Nilufar and Tomasi have a wafer of capacitor dots on n-type silicon and want the density of traps at the oxide interface. They will sweep each dot from 100 Hz to 1 MHz and integrate $G_p/\omega$ over the logarithm of frequency, where $G_p$ is the parallel conductance with the oxide capacitance removed and $\omega$ the angular frequency. The full area is proportional to the trap density, so 5% of missing area means a density 5% too low, which is the most they will accept. One gate bias must serve all the dots, although the band bending varies by up to 35 mV either way from the typical dot. A model calculation is to help them choose that bias.

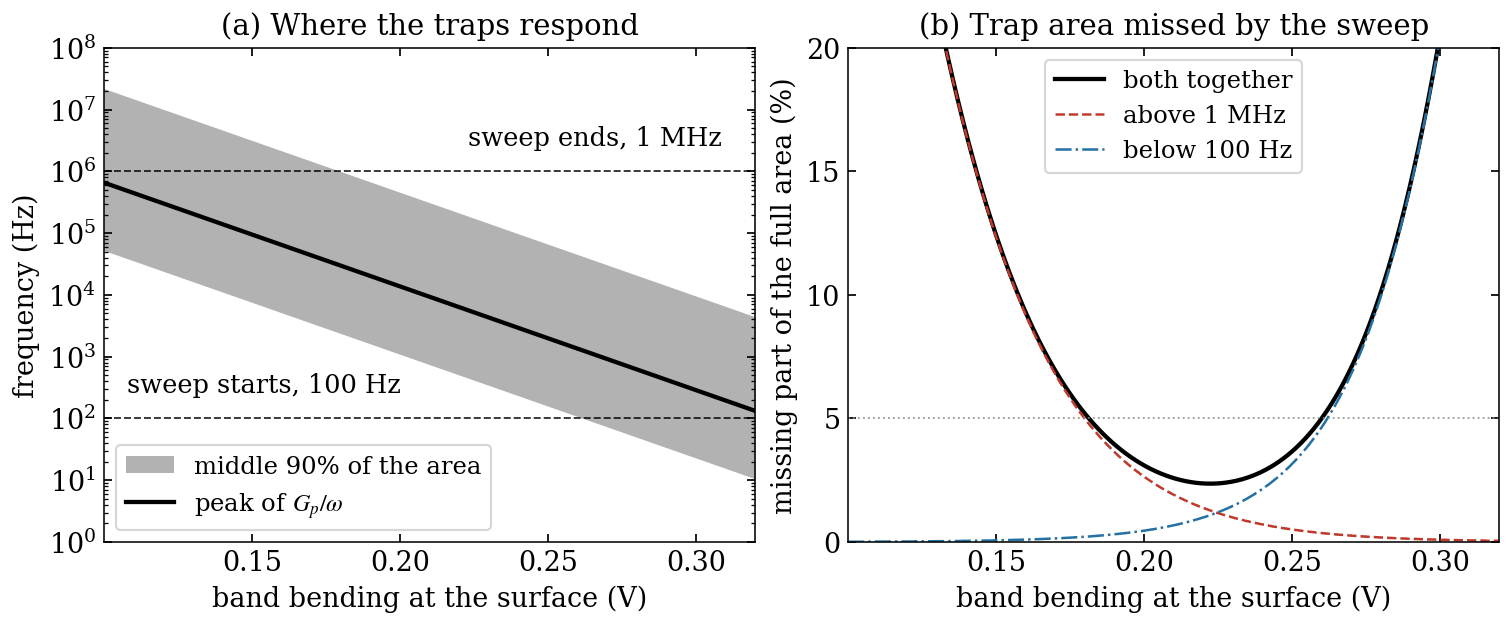

**Tomasi:** The figure says: put the peak in the middle of the sweep. On a logarithmic axis that is $10^4$ Hz, two decades from each end. The black line in (a) gets there at a bending of about 0.21 V.

**Nilufar:** I read it differently. I'd set the peak lower than that.

**Tomasi:** Why give up room at the bottom? You'd be moving the signal towards the 100 Hz limit.

**Nilufar:** Because the peak isn't in the middle of its own area. Look at the grey band at 0.20 V, and compare the grey above the black line with the grey below it.

**Tomasi:** There's more above. About one and a half decades, against roughly 1.1 below.

**Nilufar:** And the band leaves out 5% of the area on each side. So it's the band that has to be centred between the dashed lines, not the peak.

**Tomasi:** All right, that settles the direction. How far down? The sweep covers 4 decades and the band takes up 2.6. That leaves 1.4, so 0.7 at each end. Counting up from 100 Hz, the peak belongs at $2 + 0.7 + 1.1 = 3.8$ on the logarithmic scale, or about 6 kHz.

**Nilufar:** Now check it in (b). Find the lowest point of the black curve, take its bending over to (a), and read the peak frequency there.

**Tomasi:** It agrees, as well as I can read a logarithmic axis. But the bottom of that curve is flat. At my 0.21 V we'd lose hardly any more. Does the difference matter?

**Nilufar:** For a single dot, no. For the wafer, it does. Take 35 mV off your 0.21 V.

**Tomasi:** 0.175 V. There the black curve is above the dotted 5% line, so my shallowest dots fail. On the other side, at 0.245 V, I have room to spare.

**Nilufar:** Now start from the lowest point and step 35 mV each way.

**Tomasi:** Both ends stay under the line. So the shift buys tolerance more than it buys area.

**Nilufar:** Yes.

**Tomasi:** I'd still like to know why the band is lopsided. A single trap level gives a symmetric peak on this axis.

**Nilufar:** The model has traps spread evenly in energy, all with the same capture coefficient. A level's response time is $\tau = f_0\tau_m$, where $f_0$ is the probability that it's occupied and $\tau_m$ is set by the electron density at the surface. What happens well below the Fermi level?

**Tomasi:** The levels are full, $f_0$ goes to 1, and $\tau$ stops at $\tau_m$. So there's a slowest trap.

**Nilufar:** But no fastest one. Going up from the Fermi level, $f_0$ keeps falling and the response keeps getting quicker. Those levels contribute less and less, but together they stretch the high-frequency side.

**Tomasi:** Then being one decade inside the sweep shouldn't mean the same thing at both ends. At 0.15 V the peak is about a decade below 1 MHz. At 0.27 V it's about a decade above 100 Hz. In (b), the loss at 0.15 V is nearly twice the loss at 0.27 V.

**Nilufar:** And the coloured curves show which end of the sweep is responsible each time.

**Tomasi:** So I set the bending at the minimum of (b) and start measuring?

**Nilufar:** Not by the voltage alone. The calculation assumes a capture cross section of $10^{-15}\ \text{cm}^2$, and real traps vary widely. Suppose ours is ten times smaller.

**Tomasi:** Every response slows by a factor of ten, so everything in (a) drops by one decade. The black line falls two decades between 0.15 and 0.27 V, which is 60 mV per decade. To bring the peak back, we'd need 60 mV less bending.

**Nilufar:** While the best peak frequency stays put, because the losses depend only on where the response sits relative to the sweep limits. That's the setting to carry to the bench.

**Tomasi:** Then we take a typical dot, adjust the gate until $G_p/\omega$ peaks near 6 kHz, and keep that bias for the wafer.

**Nilufar:** With two checks. We remove the series resistance before integrating, since it adds false area near 1 MHz. And we compare the width of the peak with the model. If the bending also varies within one dot, the curve is broader and the sweep misses more than (b) says.

**Tomasi:** And if a dot peaks at 50 kHz?

**Nilufar:** Find 50 kHz on the black line, go down to the bending, and read the loss in (b).

**Tomasi:** Over the limit. That one gets its own bias, with more bending.